Refraction of heat flux at a material boundary

Heat that passes obliquely from a metal lid into the polymer layer between lid and heat sink changes direction at the boundary if the two thermal conductivities differ. Let the two isotropic solids have thermal conductivities k₁ and k₂, and let θ₁ and θ₂ be the angles between the heat flux and the boundary normal on the two sides. At a perfect interface

tan θ₁ / tan θ₂ = k₁ / k₂.

The law is derived below twice, first from local balances at the interface and then from a minimum principle for the flux field.

Conventions and premises

The heat flux density q is a vector in W/m². The unit normal n at a point P of the smooth interface points from solid 1 (the lid) into solid 2 (the polymer). A subscript 1 or 2 marks the limit of a field at P from that side. The flux splits into a normal component qₙ = q·n and a tangential vector qₜ = q − qₙn. Heat crosses from solid 1 into solid 2, so qₙ > 0, and the angle θ, with 0 ≤ θ < 90°, is defined on each side by

tan θ = |qₜ| / qₙ.

If the heat flows the other way, every component of q changes sign and the angles to the normal line stay the same.

A perfect interface has no thermal resistance, no heat source and no heat capacity of its own. Within each solid, q and its first derivatives are continuous up to the interface, and k is a positive scalar.

First derivation: local balances

This route uses Fourier's law, q = −k∇T, energy conservation, and equal temperatures on the two sides of the interface.

Step 1, the normal component. Take a patch D of the interface around P and enclose it in a thin box. One face of the box lies at distance h/2 inside solid 1, the other at distance h/2 inside solid 2, and both follow the shape of D. Energy conservation states that the heat stored per unit time in the box equals the heat generated in it minus the net outflow through its surface.

The storage rate and the generation rate per volume are taken as bounded. Their contributions are then at most proportional to the volume of the box, hence to h. The outflow through the narrow side wall is also at most proportional to h, because q is bounded. As h → 0 these terms vanish and the two faces remain:

∫ over D of (q₂ₙ − q₁ₙ) dA = 0.

This holds for every patch D around P. Shrinking D to the point P, where the integrand is continuous along the interface, gives

q₁ₙ = q₂ₙ = qₙ.   (1)

Step 2, the tangential component. Let r(s) be a curve that lies in the interface and passes through P at s = 0 with unit tangent t. The temperatures agree at each of its points:

T₁(r(s)) = T₂(r(s)).

Differentiation with respect to s at s = 0 gives

t·∇T₁ = t·∇T₂.

Such a curve exists for every direction t in the tangent plane, so the whole tangential part of the gradient is common to both sides. Call it g. Fourier's law then yields

q₁ₜ = −k₁g,   q₂ₜ = −k₂g.   (2)

Both tangential fluxes point along −g. The two flux vectors and the normal therefore lie in one plane.

Step 3, the angles. Equations (1) and (2) give

tan θ₁ = k₁|g| / qₙ,   tan θ₂ = k₂|g| / qₙ.

Elimination of |g|/qₙ leads to

k₂ tan θ₁ = k₁ tan θ₂.   (3)

For g ≠ 0 both tangents are positive, and division gives tan θ₁ / tan θ₂ = k₁ / k₂. For g = 0 both angles are zero and the flux passes straight through, in agreement with (3).

Second derivation: minimum principle for the flux

This route works with the flux field alone. Let V be a small ball around P, cut by the interface into a part V₁ in solid 1 and a part V₂ in solid 2. The conduction is steady, and k depends on position but not on the flux. Assign to each flux field the number

W[q] = ∫ over V of |q|² / (2k) dV.

A flux field is admissible if it conserves energy and has the prescribed normal component on the outer surface of V. Energy conservation means that ∇·q equals the given heat generation per volume within each solid, and that the normal component of q is continuous across the interface. Thomson's principle for steady linear conduction states that the actual flux minimises W among the admissible fields. Its form here contains no surface term, because the interface has no resistance.

Step 1, admissible variations. Let A be a smooth vector field that vanishes near the outer surface of V. The field

δq = ∇×A

has zero divergence, is continuous across the interface, and vanishes near the outer surface. If q is the actual flux, then q + εδq is admissible for every real number ε.

Step 2, stationarity. Write v = q/k. Expansion of the square gives

W[q + εδq] = W[q] + ε ∫ v·(∇×A) dV + (ε²/2) ∫ |∇×A|² / k dV.

If the coefficient of ε were not zero, a small ε of suitable sign would lower W below its minimum. Hence

∫ over V of v·(∇×A) dV = 0 for every A.   (4)

Step 3, integration by parts. The vector identity

v·(∇×A) = A·(∇×v) + ∇·(A×v)

is applied in V₁ and V₂ separately, since v may jump between them. The divergence theorem turns the last term into surface integrals. On the interface the outward normal of V₁ is n and that of V₂ is −n. The outer surface contributes nothing, because A vanishes there. With n·(A×v) = A·(v×n), equation (4) becomes

∫ over V₁ and V₂ of A·(∇×v) dV + ∫ over the interface of A·[(v₁ − v₂)×n] dA = 0.   (5)

First choose fields A that vanish near the interface. The surface integral drops out, and since A is otherwise arbitrary, ∇×v = 0 inside each solid. The volume integral is therefore zero for every A. Next choose fields A that do not vanish on the interface. The remaining surface integral is zero for all of them, so

(v₁ − v₂)×n = 0.

The difference v₁ − v₂ has no tangential part, which means

q₁ₜ / k₁ = q₂ₜ / k₂.   (6)

Step 4, the angles. The tangential fluxes in (6) are parallel, so the flux vectors and the normal again share a plane. Admissibility supplies the common normal component qₙ. Dividing the magnitudes in (6) by qₙ gives

tan θ₁ / k₁ = tan θ₂ / k₂,

which is equation (3).

Direction and size of the bend

Let r = k₂/k₁. The law reads tan θ₂ = r tan θ₁. For r < 1 and 0 < θ₁ < 90° it gives tan θ₂ < tan θ₁. The tangent increases on this interval, so θ₂ < θ₁: flux that enters the poorer conductor bends towards the normal. For r > 1 the inequality is reversed and the flux bends away from the normal. In both cases r tan θ₁ is finite for every θ₁ < 90°, so a refracted direction with θ₂ < 90° exists and there is no critical angle.

The magnitude of the flux changes as well. The normal part is kept and the tangential part is multiplied by r, so that

|q₂| / |q₁| = √(cos²θ₁ + r² sin²θ₁) = cos θ₁ / cos θ₂.

For r < 1 the deflection δ = θ₁ − θ₂ has a maximum. With t = tan θ₁,

dδ/dt = 1/(1 + t²) − r/(1 + r²t²).

The derivative is positive for rt² < 1, zero for rt² = 1 and negative for rt² > 1. The maximum therefore lies at tan θ₁ = 1/√r. There tan θ₂ = √r, so θ₁ + θ₂ = 90°. The subtraction formula for the tangent gives tan δ = (1 − r)/(2√r), or equivalently

sin δ = (1 − r)/(1 + r).

A model lid and polymer layer

Take a model metal lid with an assumed conductivity k₁ = 400 W/(m K) and a model polymer layer with an assumed conductivity k₂ = 4 W/(m K). The results below belong to this model. The ratio is r = 0.0100, and the law gives these angles:

θ₁ (degrees) | θ₂ (degrees) | θ₁ − θ₂ (degrees)
30 | 0.331 | 29.7
60 | 0.992 | 59.0
80 | 3.25 | 76.8
89 | 29.8 | 59.2

The largest deflection is 78.6°, reached at θ₁ = 84.3°.

The smaller the ratio r, the larger the deflection at every oblique angle, and the closer its maximum lies to grazing incidence. The curves show θ₁ − θ₂ against θ₁ for the model ratio r = 0.01 and for r = 0.1 and r = 0.5, with k₁ held at 400 W/(m K). Beyond its maximum each curve falls back to zero, most steeply for the model pair.

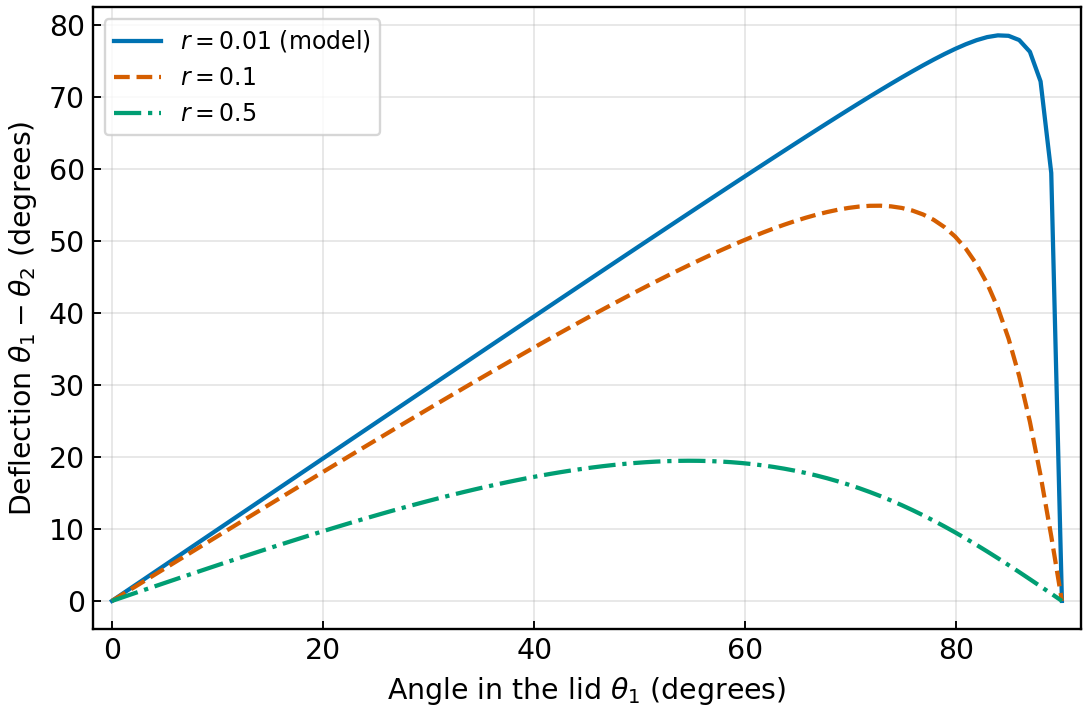

Now let the flux in the lid meet the boundary at θ₁ = 80° with a normal component qₙ = 20 W/cm². Its magnitude is qₙ/cos θ₁ = 115 W/cm² in the lid and qₙ/cos θ₂ = 20.0 W/cm² in the polymer, where θ₂ = 3.25°. The tangential temperature gradient, equal on both sides, has magnitude

|g| = qₙ tan θ₁ / k₁ = 2.84 K/mm.

Let the polymer layer be 0.05 mm thick and let the flux be uniform through it. A flux line then shifts sideways by the thickness times tan θ₂, which is 2840 nm. Along the normal the temperature falls by qₙ times the thickness divided by k₂, which is 2.50 K.

A field with a different angle at each point

A line source inside solid 1 tests the law on a non-uniform field. Let solid 1 fill z < 0 and solid 2 fill z > 0. The source runs parallel to the y axis through x = 0, z = −a, and releases the power p per unit length. Define

r₋ = √(x² + (z + a)²),   r₊ = √(x² + (z − a)²),   ρ = (k₁ − k₂)/(k₁ + k₂).

Here r₋ is the distance from the source and r₊ the distance from its mirror image. With a fixed reference length ℓ, the steady temperatures, up to a common constant, are

T₁ = −[p/(2πk₁)] [ln(r₋/ℓ) + ρ ln(r₊/ℓ)],
T₂ = −[p/(π(k₁ + k₂))] ln(r₋/ℓ).

Each satisfies Laplace's equation away from the source. At z = 0 the distances are equal, and 1 + ρ = 2k₁/(k₁ + k₂) makes the temperatures agree. The normal flux there, calculated from either side, is

qₙ = p k₂ a / [π(k₁ + k₂)(x² + a²)].

For x > 0 the ratios of the flux components at z = 0 are

tan θ₁ = [(1 + ρ)/(1 − ρ)] x/a = (k₁/k₂) x/a,   tan θ₂ = x/a.

Their quotient is k₁/k₂ at every such x, although each angle varies along the boundary. In solid 2 the flux lines are straight and point away from the source. In solid 1 the flux meets the boundary more obliquely when k₁ > k₂. With the model conductivities, the point x = a has θ₂ = 45° and θ₁ = 89.4°.

Integration of qₙ over all x shows that solid 2 receives the fraction k₂/(k₁ + k₂) of the source power. For two half-spaces with the model conductivities this is 0.990 %.

What each route assumes

The first route assumes Fourier's law on each side, energy conservation, and continuity of temperature. The normal condition comes from the energy balance, the tangential condition from the common temperature. Isotropy enters in (2), where qₜ is a scalar multiple of g. The conduction need not be steady: bounded storage and generation terms vanish with the box. The conductivity may also depend on temperature, in which case k₁ and k₂ are the values at the temperature of P.

The second route assumes steady conduction, a conductivity given as a function of position, energy conservation, and Thomson's principle. Isotropy enters through the scalar k in |q|²/(2k). The normal condition is built into the admissible fields, and the tangential condition follows from the minimum. Continuity of temperature is not used as a separate step. It can be recovered: since ∇×v = 0 in each part of the small ball, v = −∇φ there, and equation (6) makes φ₁ − φ₂ constant along the interface. The free constant in φ₂ can be chosen so that this difference is zero.

A contact resistance R, in m² K/W, shows where the word perfect enters each route. In the first, the temperature condition becomes T₁ − T₂ = Rqₙ. Differentiation along the interface gives, with ∇ₜ for the tangential gradient,

q₁ₜ/k₁ − q₂ₜ/k₂ = −∇ₜ(Rqₙ).   (7)

In the second, W gains the surface term ½∫Rqₙ² dA. Its first variation is ∫Rqₙ n·(∇×A) dA. Since A vanishes at the rim of the interface patch, Stokes' theorem turns this into ∫A·[∇ₜ(Rqₙ)×n] dA. Added to the surface integral in (5), it gives (7) again. The tangent law therefore survives at points where Rqₙ has zero gradient along the interface, and R = 0 guarantees this at every point.